ENERGY LOSS OF HOT ELECTRONS TO LO PHONONS

Lecturer: A gas of conduction electrons has temperature T_c, and the longitudinal optical (LO) phonons of its polar crystal have temperature T_L. Let E be the mean kinetic energy per electron, and let dE/dt be the part of its change that is due to LO phonons. I claim that

dE/dt = −P₀ · B · F(x_c)

B = [exp(x_L − x_c) − 1] / [exp(x_L) − 1]

F(x) = √(x/π) · exp(x/2) · K₀(x/2)

Here P₀ = 2αħω², ω is the angular frequency of the LO phonon, α is the Fröhlich coupling constant, x_c = ħω/(k_B T_c), x_L = ħω/(k_B T_L), and K₀ is the modified Bessel function of the second kind.

Student: Before I accept a Bessel function, I want to see what goes in.

Lecturer: Four premises.

1. The band is parabolic and isotropic with mass m, so an electron of wavevector k has energy ħ²k²/(2m), measured from the band edge.

2. The electrons follow a Maxwell distribution at T_c and are so dilute that final states count as empty.

3. The LO phonons have one frequency ω for every wavevector q. Their mean occupation is held at N = 1/[exp(x_L) − 1].

4. The coupling is the unscreened Fröhlich interaction, treated by Fermi's golden rule in lowest order. It conserves spin. In a crystal of volume V its squared matrix element, without the phonon occupation factor, is

|M_q|² = 4πα (ħω)² r₀ / (V q²), with r₀ = √(ħ/(2mω)).

This also fixes the convention for α. Emission carries the factor N + 1 and absorption the factor N. The volume is large, so the sum over q becomes V/(2π)³ times an integral, which I extend over all q.

Student: That matrix element blows up at q = 0. Won't the rate diverge?

Lecturer: Energy conservation decides that, so let us write it down. Measure energy in phonon quanta, ε = ħ²k²/(2m) / (ħω), and wavevectors in units of 1/r₀. Because ħ²/(2m) = ħω r₀², we have k r₀ = √ε. Write s = q r₀, and let μ be the cosine of the angle between k and q.

In emission the electron goes from k to k − q. The final energy, phonon included, minus the initial energy is

ħω (s² − 2√ε s μ + 1).

The golden rule gives the emission rate

W_em = (2π/ħ)(N + 1) · V/(2π)³ · ∫ 2πq² dq ∫ dμ |M_q|² δ(ħω[s² − 2√ε s μ + 1]).

The q² of the volume element cancels the 1/q² of the coupling. Then r₀ dq = ds·r₀/r₀ = ds, and the delta function releases a factor 1/(ħω). The constants combine to

(2π/ħ) · (1/(8π³)) · 2π · 4πα(ħω)² / (ħω) = 2αω.

So

W_em = 2αω (N + 1) ∫ ds ∫ dμ δ(s² − 2√ε s μ + 1).

Student: The divergence has gone from the integrand, but the angular integral will give you a 1/s back.

Lecturer: It does. The argument of the delta function changes with μ at the rate −2√ε s, so the integral over μ gives 1/(2√ε s), provided the root μ = (s² + 1)/(2√ε s) lies between −1 and 1. The root is positive, so the condition is s² − 2√ε s + 1 ≤ 0. For ε < 1 no real s satisfies it, and there is no emission. For ε ≥ 1 it holds between

s₋ = √ε − √(ε − 1) and s₊ = √ε + √(ε − 1).

The lower limit is positive, so s = 0 is never reached and the integral is finite.

Student: Then I get a logarithm, ln(s₊/s₋)/(2√ε).

Lecturer: Right. And s₊s₋ = 1, so ln(s₊/s₋) = 2 ln s₊. Since √ε = √(1 + (ε − 1)), the definition of the inverse hyperbolic sine gives ln s₊ = arsinh √(ε − 1). Hence

W_em(ε) = 2αω (N + 1) · arsinh√(ε − 1) / √ε for ε ≥ 1.

Student: And for absorption I just replace N + 1 by N?

Lecturer: You must also redo the kinematics. The electron goes from k to k + q and the phonon disappears, so the delta function contains s² + 2√ε s μ − 1. The angular integral again gives 1/(2√ε s), now with the root μ = (1 − s²)/(2√ε s). Requiring −1 ≤ μ ≤ 1 puts s between √(ε + 1) − √ε and √(ε + 1) + √ε. These limits also have product 1, and therefore

W_abs(ε) = 2αω N · arsinh√ε / √ε for every ε > 0.

Absorption has no threshold.

Student: Where did the mass go? You started with one.

Lecturer: It was in r₀, and r₀ has cancelled. Once α and ω are specified, these rates as functions of ε contain no further mass.

Now average. The density of states is proportional to √ε and the occupation to exp(−x_c ε). The normalised distribution of ε is therefore

g(ε) = (2/√π) x_c^(3/2) √ε exp(−x_c ε).

Each emission removes ħω from the electrons and each absorption returns it:

dE/dt = −ħω [ ∫₁^∞ g W_em dε − ∫₀^∞ g W_abs dε ].

The √ε in g cancels the 1/√ε in both rates. With P₀ = ħω · 2αω,

dE/dt = −P₀ (2/√π) x_c^(3/2) × { (N + 1) ∫₁^∞ exp(−x_c ε) arsinh√(ε − 1) dε − N ∫₀^∞ exp(−x_c ε) arsinh√ε dε }.

Student: Two different integrals. I don't see how one Bessel function can serve both.

Lecturer: Shift the first one. Put ε = 1 + η. It becomes exp(−x_c) ∫₀^∞ exp(−x_c η) arsinh√η dη, which is exp(−x_c) times the second integral. Call the common integral J(x_c). The braces are then J(x_c) · [(N + 1) exp(−x_c) − N].

Insert N = 1/[exp(x_L) − 1] and N + 1 = exp(x_L)/[exp(x_L) − 1]:

(N + 1) exp(−x_c) − N = [exp(x_L − x_c) − 1] / [exp(x_L) − 1] = B.

Student: So the competition between emission and absorption is all in B?

Lecturer: Yes, and J is positive, so B fixes the sign. If T_c > T_L, then x_L > x_c, B is positive and the electrons lose energy. If the temperatures are equal, B = 0. If the electrons are colder, they gain energy.

Student: Fine. Now produce the Bessel function.

Lecturer: Integrate J by parts. The boundary terms vanish, because arsinh√ε is zero at ε = 0 and the exponential wins at infinity. The derivative of arsinh√ε is 1/(2√(ε(1 + ε))). So

J(x) = (1/(2x)) ∫₀^∞ exp(−xε) / √(ε(1 + ε)) dε.

Substitute ε = (cosh t − 1)/2. Then dε = (sinh t)/2 dt and √(ε(1 + ε)) = (sinh t)/2, so the two cancel:

J(x) = (1/(2x)) exp(x/2) ∫₀^∞ exp(−(x/2) cosh t) dt = (1/(2x)) exp(x/2) K₀(x/2).

The last step is the standard integral representation K₀(z) = ∫₀^∞ exp(−z cosh t) dt for z > 0. Multiply by the prefactor:

(2/√π) x_c^(3/2) J(x_c) = √(x_c/π) exp(x_c/2) K₀(x_c/2) = F(x_c).

That completes dE/dt = −P₀ B F(x_c).

Student: I was hoping for something simpler at low temperature, like −(ħω/τ₀) exp(−ħω/(k_B T_c)).

Lecturer: With τ₀ = 1/(2αω) you have P₀ = ħω/τ₀, so the prefactor is right. But which temperature is low?

Student: Both, I suppose.

Lecturer: That is not enough. Set T_c = T_L and make both as low as you like: B stays zero, while your expression does not. Instead, take T_L → 0 first, at fixed T_c. Then x_L → ∞, N → 0 and B → exp(−x_c), so

dE/dt → −(ħω/τ₀) exp(−x_c) F(x_c).

Next let x_c grow. From the integral for J, with y = xε,

F(x) = (1/√π) ∫₀^∞ y^(−1/2) exp(−y) (1 + y/x)^(−1/2) dy.

As x → ∞ the last factor tends to 1. The integrand stays below y^(−1/2) exp(−y), which is integrable, so the limit may be taken inside by dominated convergence. The integral becomes Γ(1/2) = √π, and F → 1. That gives your formula, for T_L → 0 followed by k_B T_c ≪ ħω.

Student: I still object. The emission rate vanishes at threshold, and in a cool gas the electrons above threshold sit just above it. They should emit slowly. How can the full 1/τ₀ survive?

Lecturer: Count the electrons too. For large x_c, put ε = 1 + η and keep leading order in the small η. The fraction of electrons above threshold is

(2/√π) x_c^(3/2) exp(−x_c) ∫₀^∞ exp(−x_c η) dη = (2/√π) √x_c exp(−x_c).

With N = 0, each of them emits at the rate √η/τ₀. Its average over the normalised weight x_c exp(−x_c η) is

(1/τ₀) x_c ∫₀^∞ √η exp(−x_c η) dη = (1/τ₀) √π / (2√x_c).

You are right that this average falls as x_c grows. But the fraction above threshold exceeds exp(−x_c) by the factor 2√(x_c/π), and the product of the two is exp(−x_c)/τ₀.

Student: Then how far can I trust the simple formula at a finite x_c?

Lecturer: The integral for F gives bounds. For y > 0 the factor (1 + y/x)^(−1/2) is less than 1, so F < 1. It is also greater than 1 − y/(2x), because this is the tangent at y = 0 to a convex function. The mean of y with weight y^(−1/2) exp(−y) is Γ(3/2)/Γ(1/2) = 1/2. Therefore

1 − 1/(4x) < F(x) < 1.

Student: And if the lattice is not at zero temperature?

Lecturer: Write B = exp(−x_c) − N[1 − exp(−x_c)]. The subtracted term is positive for T_L > 0, so B < exp(−x_c). When T_c > T_L, both factors thus make the loss smaller than the simple formula says. Under our premises (ħω/τ₀) exp(−x_c) is an upper bound on the loss.

Student: Put numbers in. Electrons in GaAs.

Lecturer: For the phonon I take the compiled LO wavenumber 293 cm⁻¹ (listed by Peng Han, 2011), whose temperature is not stated; the model uses it unchanged. For the coupling I assume α = 0.068. The loss rate is thus a property of this model of GaAs. Let T_c = 100 K and T_L = 10 K.

The angular frequency is 2πc times the wavenumber, ω = 5.52 × 10¹³ s⁻¹, and ħω = 36.3 meV. Then

τ₀ = 1/(2αω) = 133 fs
P₀ = ħω/τ₀ = 273 meV/ps
x_c = 4.22, x_L = 42.2
B = 0.0148
F(x_c) = 0.952

Student: So the product P₀BF is 3.83 meV/ps.

Lecturer: Yes, and with its sign dE/dt = −3.83 meV/ps per electron. What does your simple formula give?

Student: A loss of 4.03 meV/ps. It is too large by 5.1 percent.

Lecturer: On the side the bound requires. And the lower bound on F, 1 − 1/(4x_c) = 0.941, is respected as well.

Compare the simple formula with the full loss rate P₀BF as T_c varies, for lattices at 10 K and 200 K, with the phonon wavenumber held at 293 cm⁻¹ and α at 0.068. For the colder lattice the two nearly coincide in a cool electron gas and separate as T_c rises. For the warmer lattice the full result lies well below the simple formula throughout and changes sign at T_c = T_L, below which the electrons gain energy.

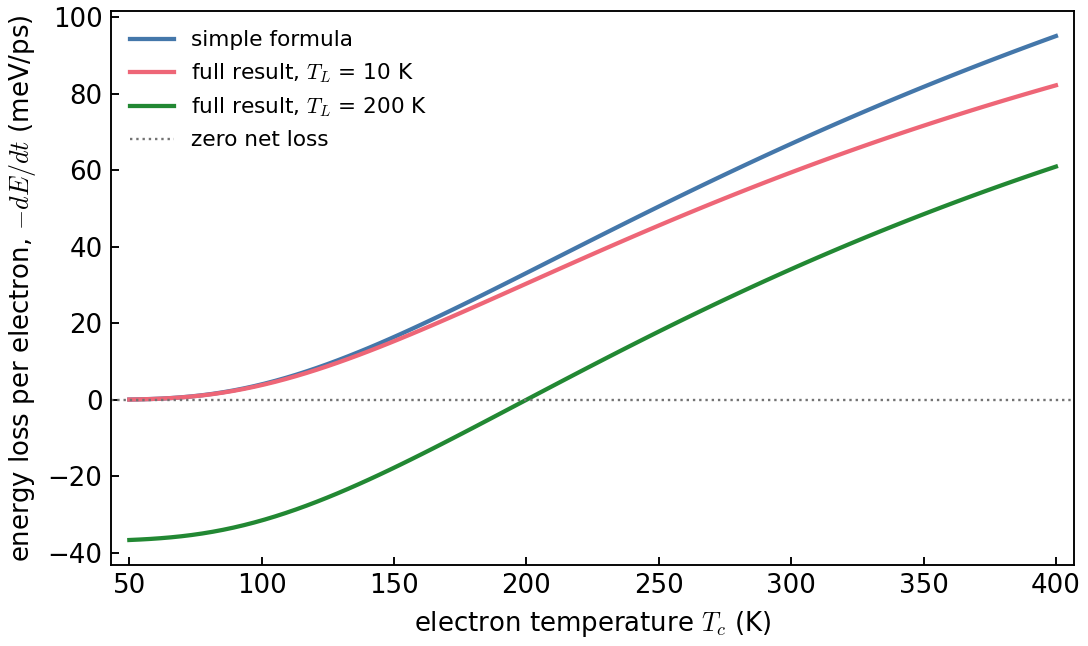

